## Stefan thinning of a die-attach bond line

I want the thickness $h(t)$ of an uncured epoxy film while a placement head presses a die onto a substrate. The film is a disc that fills the joint, and the excess leaves at the rim. The result I derive is

$$\frac{1}{h^2}-\frac{1}{h_0^2}=\frac{4Ft}{3\pi\mu R^4}.$$

### Premises and conventions

1. The die and the substrate are rigid, parallel, coaxial discs of radius $R$. The substrate face is at $z=0$ and the die face at $z=h(t)$.
2. The epoxy is an incompressible Newtonian liquid of constant viscosity $\mu$. It does not slip on either face.
3. The flow is axisymmetric and creeping: I drop inertia from the momentum balance, and check this below. Gravity and surface tension are left out.
4. The film fills the joint out to $r=R$ at $t=0$ and afterwards. Liquid pushed past the rim exerts no back pressure.
5. The film is thin, $h\ll R$. I therefore replace the detailed stress condition at the rim by one number: at $r=R$ the pressure on the faces equals the ambient pressure $p_a$.
6. $F$ is the constant downward force carried by the film, in excess of the ambient pressure force.

I write $V=-\mathrm{d}h/\mathrm{d}t$ for the closing speed, so $V>0$ when the film thins. The velocity components are $u$ (radial) and $w$ (vertical, upward positive).

### Step 1: the velocity field

The faces approach each other uniformly over the disc, so I look for a flow whose vertical velocity does not depend on $r$: $w=w(z)$. Incompressibility reads

$$\frac1r\frac{\partial (ru)}{\partial r}+\frac{\mathrm{d}w}{\mathrm{d}z}=0 .$$

Integrating from the axis, where $ru=0$, gives

$$u=r\,g(z),\qquad g=-\frac12\,\frac{\mathrm{d}w}{\mathrm{d}z} .$$

The radial creeping-flow equation is

$$\frac{\partial p}{\partial r}=\mu\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial u}{\partial r}\right)-\frac{u}{r^2}+\frac{\partial^2u}{\partial z^2}\right].$$

For $u=rg$ the first two terms in the bracket are $g/r$ and $-g/r$. They cancel, and

$$\frac{\partial p}{\partial r}=\mu r g''(z).$$

The vertical equation is

$$\frac{\partial p}{\partial z}=\mu w''=-2\mu g'(z).$$

The right side of the vertical equation has no $r$ in it, so $\partial^2p/\partial r\,\partial z=0$. Differentiating the radial equation with respect to $z$ then gives $\mu r g'''=0$. Hence $g$ is a quadratic in $z$. No slip requires $g(0)=g(h)=0$, so

$$g=A\,z(h-z).$$

The constant follows from the motion of the die. With $w(0)=0$ and $w(h)=-V$,

$$V=2\int_0^h g\,\mathrm{d}z=\frac{Ah^3}{3}\quad\Rightarrow\quad A=\frac{3V}{h^3}.$$

The velocity field is therefore

$$u=\frac{3Vr}{h^3}\,z(h-z),\qquad w=-V\left(\frac{3z^2}{h^2}-\frac{2z^3}{h^3}\right).$$

It satisfies the creeping-flow equations and the conditions on both faces without using $h\ll R$. Thinness enters through the rim condition.

### Step 2: the pressure

Since $g''=-6V/h^3$, the radial equation integrates to

$$p=-\frac{3\mu V r^2}{h^3}+P(z).$$

The vertical equation requires $P'=-2\mu g'$, so $P=C-2\mu g$. On the faces $g=0$, and premise 5 fixes $C=p_a+3\mu VR^2/h^3$. Thus

$$p-p_a=\frac{3\mu V}{h^3}(R^2-r^2)-2\mu g(z).$$

On either face the excess pressure is a paraboloid with its peak on the axis:

$$p_0=\frac{3\mu VR^2}{h^3}.$$

### Step 3: the force

The upward normal stress exerted by the liquid on the die is $p-2\mu w'(h)$. Because $g(h)=0$, $w'(h)$ vanishes and this is just $p$. Subtracting the ambient pressure and integrating over the face,

$$F=\int_0^R\frac{3\mu V}{h^3}(R^2-r^2)\,2\pi r\,\mathrm{d}r
=\frac{6\pi\mu V}{h^3}\left(\frac{R^4}{2}-\frac{R^4}{4}\right)
=\frac{3\pi\mu R^4V}{2h^3}.$$

Eliminating $V$ from the peak pressure gives $p_0=\frac{2F}{\pi R^2}$. The peak is twice the mean excess pressure, and it stays constant during thinning because $F$ and $R$ do.

**A check by energy.** I compute the heat produced by the shear $\partial u/\partial z=rg'$ alone:

$$\int_0^R\!\!\int_0^h\mu r^2g'^2\,2\pi r\,\mathrm{d}z\,\mathrm{d}r
=\frac{\pi\mu R^4}{2}\,\frac{9V^2}{h^6}\,\frac{h^3}{3}
=\frac{3\pi\mu R^4V^2}{2h^3}=FV .$$

This equals the power delivered by the head, which confirms the prefactor by a second route.

The stretching rates $\partial u/\partial r$, $u/r$ and $w'$, with $\partial u/\partial r=u/r=-w'/2=g$, add a dissipation density $2\mu(g^2+g^2+4g^2)=12\mu g^2$. Integrated over the film, it is

$$12\pi\mu R^2\int_0^h g^2\,\mathrm{d}z=\frac{18\pi\mu R^2V^2}{5h}=\frac{12}{5}\frac{h^2}{R^2}\,FV .$$

This extra power is supplied by the rim stresses that the velocity field carries and that premise 5 disregards. Its ratio to $FV$ vanishes as $h^2/R^2$, which is how $h\ll R$ justifies the energy balance with the head alone.

### Step 4: the thinning law

Putting $V=-\mathrm{d}h/\mathrm{d}t$ into the force gives

$$\frac{\mathrm{d}h}{\mathrm{d}t}=-\frac{2Fh^3}{3\pi\mu R^4}.$$

I multiply by $-2/h^3$ and recognise the left side as a total derivative:

$$\frac{\mathrm{d}}{\mathrm{d}t}\left(\frac1{h^2}\right)=\frac{4F}{3\pi\mu R^4}.$$

The right side is constant because $F$, $\mu$ and $R$ are. Integrating from $h(0)=h_0$ yields the Stefan law

$$\boxed{\frac{1}{h^2}-\frac{1}{h_0^2}=\frac{4Ft}{3\pi\mu R^4}}$$

With the time constant

$$\tau=\frac{3\pi\mu R^4}{4Fh_0^2}$$

the same law reads $h=h_0/\sqrt{1+t/\tau}$. For $t\gg\tau$ it approaches

$$h_\infty(t)=h_0\sqrt{\frac{\tau}{t}}=\sqrt{\frac{3\pi\mu R^4}{4Ft}} .$$

The starting thickness has dropped out, and $h$ falls as $t^{-1/2}$. The ratio $h_\infty/h=\sqrt{1+\tau/t}$ exceeds 1, so the asymptote overestimates the thickness at every finite time.

Two consequences are useful for setting a dwell:

- The time to reach a target $h_f<h_0$ is $t_f=\tau\,(h_0^2/h_f^2-1)$.
- Thinning from any $h$ to $h/2$ takes $3\tau h_0^2/h^2$. Each successive halving therefore takes four times as long as the one before.

### Step 5: checking the dropped inertia

The omitted radial term is $\rho r(\partial_t g+g^2+wg')$, where $\rho$ is the density. Under constant force $V=\beta h^3$ with constant $\beta$, hence $g=3\beta z(h-z)$ and $\partial_t g=-3\beta zV$. With $q=z(h-z)/h^2$ the three terms combine to

$$\partial_t g+g^2+wg'=-\frac{3V^2}{h^2}\,q(1+q).$$

The retained viscous term has magnitude $6\mu Vr/h^3$. The ratio of the two is $\rho Vh\,q(1+q)/(2\mu)$. Since $q\le 1/4$, it is at most

$$\epsilon=\frac{5}{32}\,\frac{\rho Vh}{\mu}.$$

As $Vh\propto h^4$, this bound is largest at $t=0$. Testing it there covers the whole thinning stage.

### Step 6: what sets $h_0$ for a dispensed dot

Suppose the epoxy starts as a thin central disc of volume $\Omega$ and radius $a<R$, with the same conditions at its free edge. While it spreads, $\pi a^2h=\Omega$, and Step 3 holds with $R$ replaced by $a$. Using $a^4=\Omega^2/(\pi^2h^2)$,

$$F=\frac{3\mu\Omega^2V}{2\pi h^5}\quad\Rightarrow\quad \frac{\mathrm{d}}{\mathrm{d}t}\left(\frac1{h^4}\right)=\frac{8\pi F}{3\mu\Omega^2}.$$

The late exponent of this stage would be $-1/4$. The exponent $-1/2$ thus belongs to a joint of fixed wetted radius, which is premise 4.

Spreading ends when $a=R$, at $h_0=\Omega/(\pi R^2)$. I start the Stefan clock at that moment. If the dot begins at thickness $h_i>h_0$, the spreading time is

$$t_s=\frac{3\mu\Omega^2}{8\pi F}\left(\frac1{h_0^4}-\frac1{h_i^4}\right)<\frac{3\mu\Omega^2}{8\pi Fh_0^4}=\frac{\tau}{2}.$$

### Numerical illustration: epoxy under a placement head

I take a model disc-shaped die of radius $R=$ 3 mm, pressed with $F=$ 5 N. The film fills the joint at $h_0=$ 100 µm, and the target is $h_f=$ 20 µm. The uncured epoxy has an assumed viscosity of 20 Pa s and an assumed density of 1500 kg/m³. All results below belong to this model.

The time constant is

$$\tau=\frac{3\pi\mu R^4}{4Fh_0^2}=0.0763\ \text{s},$$

and the required dwell after filling is

$$t_f=\tau\left(\frac{h_0^2}{h_f^2}-1\right)=1.83\ \text{s}.$$

| Quantity | At filling | At target |
|---|---:|---:|
| Thickness (µm) | 100 | 20 |
| Closing speed (µm/s) | 655 | 5.24 |
| Peak excess pressure (kPa) | 354 | 354 |

The $t^{-1/2}$ asymptote evaluated at $t_f$ gives 20.4 µm, which is 2.1 % above the target. Going on from the target to half its thickness would take a further 5.73 s under the same force.

The plot below shows the Stefan law and its $t^{-1/2}$ asymptote on logarithmic axes, for $R=$ 3 mm, $F=$ 5 N, $\mu=$ 20 Pa s and $h_0=$ 100 µm. The film thickness bends away from its starting value around $t=\tau$ and has nearly joined the asymptote, which lies above it throughout, by the time it reaches the target.

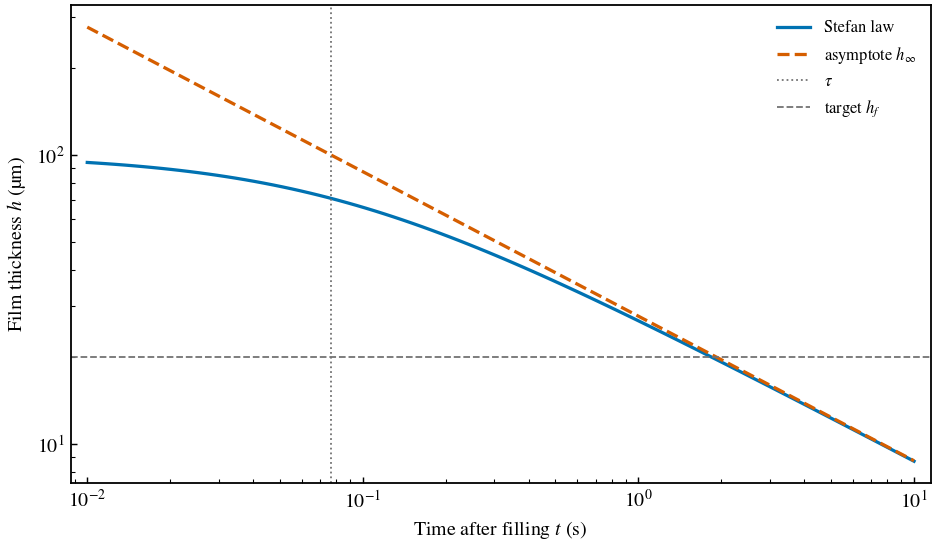

The premises can be tested with the same numbers. At filling, $h_0/R=$ 0.033, the rim-power ratio $12h_0^2/(5R^2)$ is 0.0027, and the inertia bound $\epsilon$ is 7.7 × 10⁻⁷. All three decrease as the film thins.

For the thermal result I assume that the cured film keeps the thickness $h_f$, has an assumed conductivity of 2 W/(m K), and carries a uniform heat flux normal to its faces. Its bulk resistance is then

$$\frac{h_f}{k\pi R^2}=0.354\ \text{K/W},$$

compared with 1.77 K/W if the film were cured at $h_0$. In this model, a dwell of 1.83 s lowers the bulk resistance of the bond line by the factor $h_0/h_f=$ 5.0.